## Question

**Dark-injection trick for pixel cross-talk: what do I do with the neighbour's junction?**

I have two neighbouring silicon pixels with a deep trench between them. The trench sidewalls recombine carriers, and some electrons pass below the trench into the wrong pixel. I want the probability that an electron generated in pixel 1 ends up in pixel 2. Instead of solving for every generation point, I want to inject from junction 2 in the dark and read off the normalised excess density in pixel 1. Should junction 1 float during that dark calculation, or must it be held at zero excess? How much does the choice matter?

## Answer

Hold junction 1 at zero excess if it is held at a fixed voltage while it collects. Floating it gives a different quantity, which counts part of pixel 1's own signal as cross-talk.

### Model and conventions

Electrons are the minority carriers, with equilibrium density $n_0$. Injection is low, so recombination is linear and the electric field keeps its equilibrium value. "Normalised excess" means excess density divided by the local $n_0$.

Unfold the path from junction 1, down pixel 1, below the trench and up pixel 2 into a line. The edge of junction 1 is at $x=0$, the passage below the trench at $x=d$, and the edge of junction 2 at $x=2d$. The model has uniform $n_0$ and a square cross-section of side $w$, and all four sides recombine with velocity $S$ along the whole path. The density is taken as uniform over each cross-section. With diffusion coefficient $D$ and bulk lifetime $\tau$, the balance on a slice in the dark is

$$D w^2 u''=\left(\frac{w^2}{\tau}+4wS\right)u ,$$

so that

$$u''=\frac{u}{\lambda^2},\qquad \frac1{\lambda^2}=\frac1{D\tau}+\frac{4S}{Dw},\qquad a=\frac d\lambda .$$

All parameters are assumed: $D$ = 30 cm²/s, $\tau$ = 10⁻⁵ s, $w$ = 2 µm, $d$ = 3 µm and $S$ = 10⁴ cm/s. They give $\lambda$ = 3.87 µm and $a$ = 0.775. The numbers below belong to this model. Light generates electrons uniformly over $0<x<d$, that is, in pixel 1.

### Wrong attempt: junction 1 left floating

**This attempt is wrong, and so is its answer.**

Put unit normalised excess on junction 2. Nothing is connected to junction 1, so let it float. For an ideal junction, without hole injection into its n side or recombination in its depletion region, zero net current means zero electron flux at the edge:

$$\varphi_2(2d)=1,\qquad \varphi_2'(0)=0 .$$

The solution is

$$\varphi_2(x)=\frac{\cosh(x/\lambda)}{\cosh 2a}.$$

Averaging over pixel 1 gives the supposed cross-talk

$$\chi_{\text{wrong}}=\frac1d\int_0^d\varphi_2\,dx=\frac{\sinh a}{a\cosh 2a},$$

which is 44.8 %.

### The symptom

Use the same recipe for collection by pixel 1: inject from junction 1 and float junction 2. The average over pixel 1 is then

$$\frac{\sinh 2a-\sinh a}{a\cosh 2a},$$

or 73.1 %. The two "probabilities" add up to

$$\frac{\tanh 2a}{a},$$

which is 118 %. An electron is collected at most once, and the sidewalls take a share as well, so the sum cannot exceed 100 %.

There is a local symptom too: $\varphi_2(0)=1/\cosh 2a$ is not zero. Yet an electron that starts at the collecting edge of junction 1 is collected there and cannot reach junction 2.

### The faulty line

The faulty line is $\varphi_2'(0)=0$. It describes a junction that returns every electron it receives. During collection, junction 1 keeps the electrons that reach it. The correct condition is $\psi_2(0)=0$, as the following derivation shows.

### Mended derivation

**Flux.** The electron flux is $\mathbf F=-\mu n\mathbf E-D\nabla n$, with mobility $\mu$. It vanishes in equilibrium, so $-\mu\mathbf E=D\,\nabla n_0/n_0$. Hence

$$\mathbf F=D\,n\,\frac{\nabla n_0}{n_0}-D\nabla n=-D\,n_0\nabla\!\left(\frac n{n_0}\right).$$

This form also holds where doping makes $n_0$ vary with position.

**Illuminated problem.** Let $u$ be the change in $n/n_0$ caused by generation at rate $G$ at the point $\mathbf r'$:

$$\nabla\!\cdot(Dn_0\nabla u)-\frac{n_0u}{\tau}+G\,\delta(\mathbf r-\mathbf r')=0 .$$

Junctions at fixed voltage and ohmic contacts fix the edge density, so $u=0$ there, even under reverse bias. With outward normal $\nu$, the sidewalls obey $-D\,\partial_\nu u=Su$.

**Dark problem.** Let $\psi$ obey the same equation with $G=0$ and the same sidewall condition. Set $\psi=1$ on the junction of interest $j$, $\psi=p_k$ on each other junction $k$, and $\psi=0$ on the ohmic contacts. The constants $p_k$ are left open for now.

**Combine them.** Multiply the first equation by $\psi$ and the second by $u$, subtract, and integrate over the volume:

$$\oint Dn_0\,(\psi\,\partial_\nu u-u\,\partial_\nu\psi)\,dA+G\,\psi(\mathbf r')=0 .$$

On the sidewalls the two terms in the bracket cancel. On junctions and contacts $u=0$, and $-Dn_0\,\partial_\nu u$ is the outgoing electron flux. Its integral over junction $k$ is $Gf_k$, where $f_k(\mathbf r')$ is the probability of collection by that junction. Therefore

$$\boxed{\;\psi(\mathbf r')=f_j(\mathbf r')+\sum_{k\ne j}p_k\,f_k(\mathbf r')\;}$$

The normalised excess equals $f_j$ at every generation point when each other junction that can collect carriers has $p_k=0$. This is the reciprocity between collection and dark injection.

In terms of voltage, unit normalised excess means $n=2n_0$ at the edge. By the law of the junction this is a forward bias of $(k_BT/q)\ln 2$, or 17.9 mV at 300 K. The other junctions are at zero bias.

**Apply it to the two pixels.** With $\psi_2(0)=0$ and $\psi_2(2d)=1$,

$$f_2(x)=\frac{\sinh(x/\lambda)}{\sinh 2a},\qquad f_1(x)=\frac{\sinh\big((2d-x)/\lambda\big)}{\sinh 2a}.$$

The cross-talk averaged over pixel 1 is

$$\chi=\frac1d\int_0^d f_2\,dx=\frac{\cosh a-1}{a\sinh 2a}.$$

### Size of the error

| Average over generation in pixel 1 | Junction not injecting: floating (wrong) | Junction not injecting: zero excess (correct) |
|---|---|---|
| Collected by pixel 2 | 44.8 % | 18.1 % |
| Collected by pixel 1 | 73.1 % | 65.7 % |
| Sum | 118 % | 83.9 % |

The correct sum is $\tanh(a)/a$, which is below 1 for every $a>0$. The missing 16.1 % recombines at the sidewalls and in the bulk.

The floating calculation overstates the cross-talk by 26.7 percentage points, a factor of

$$\frac{\chi_{\text{wrong}}}{\chi}=\frac{\tanh 2a}{\tanh(a/2)},$$

or 2.48. The boxed formula shows where the excess comes from. The floating edge settles at $p_1=1/\cosh 2a$, here 0.406, and therefore

$$\varphi_2=f_2+p_1f_1 .$$

The second term is pixel 1's own collection, weighted by $p_1$ and booked as cross-talk.

Better-passivated trenches do not cure the mistake. As all recombination vanishes, $a\to0$ and the factor tends to 4: the correct cross-talk tends to $1/4$, while the floating calculation tends to 1. With junction 1 returning every electron and no recombination left, junction 2 is the one remaining exit.

The sidewall recombination velocity $S$ is varied in the figure, which shows the cross-talk from both calculations with $D$ = 30 cm²/s, $\tau$ = 10⁻⁵ s, $w$ = 2 µm and $d$ = 3 µm held fixed. As $S$ falls, the gap between the curves widens: the floating result climbs towards 100 %, while the correct one levels off near 25 %.

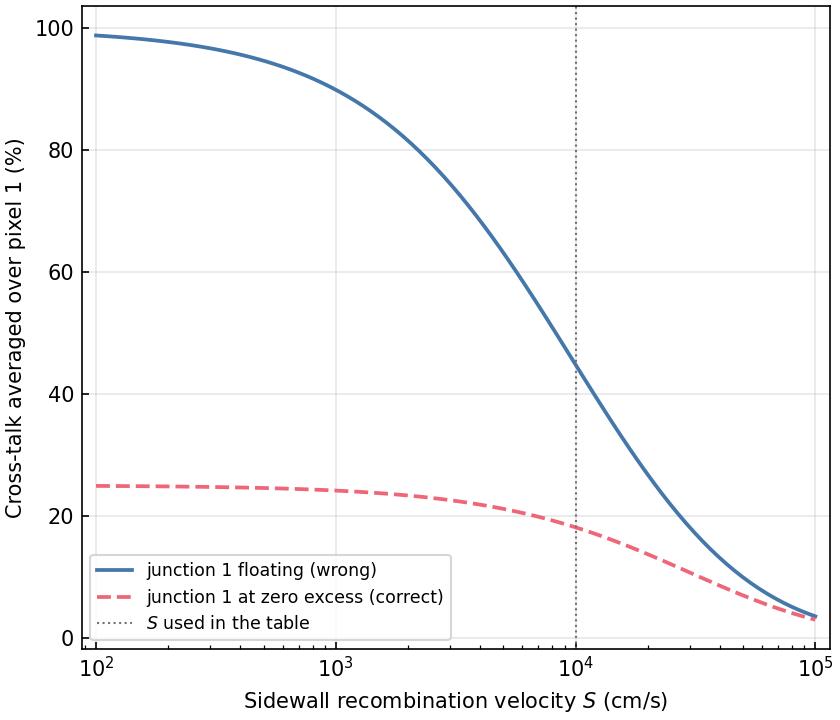

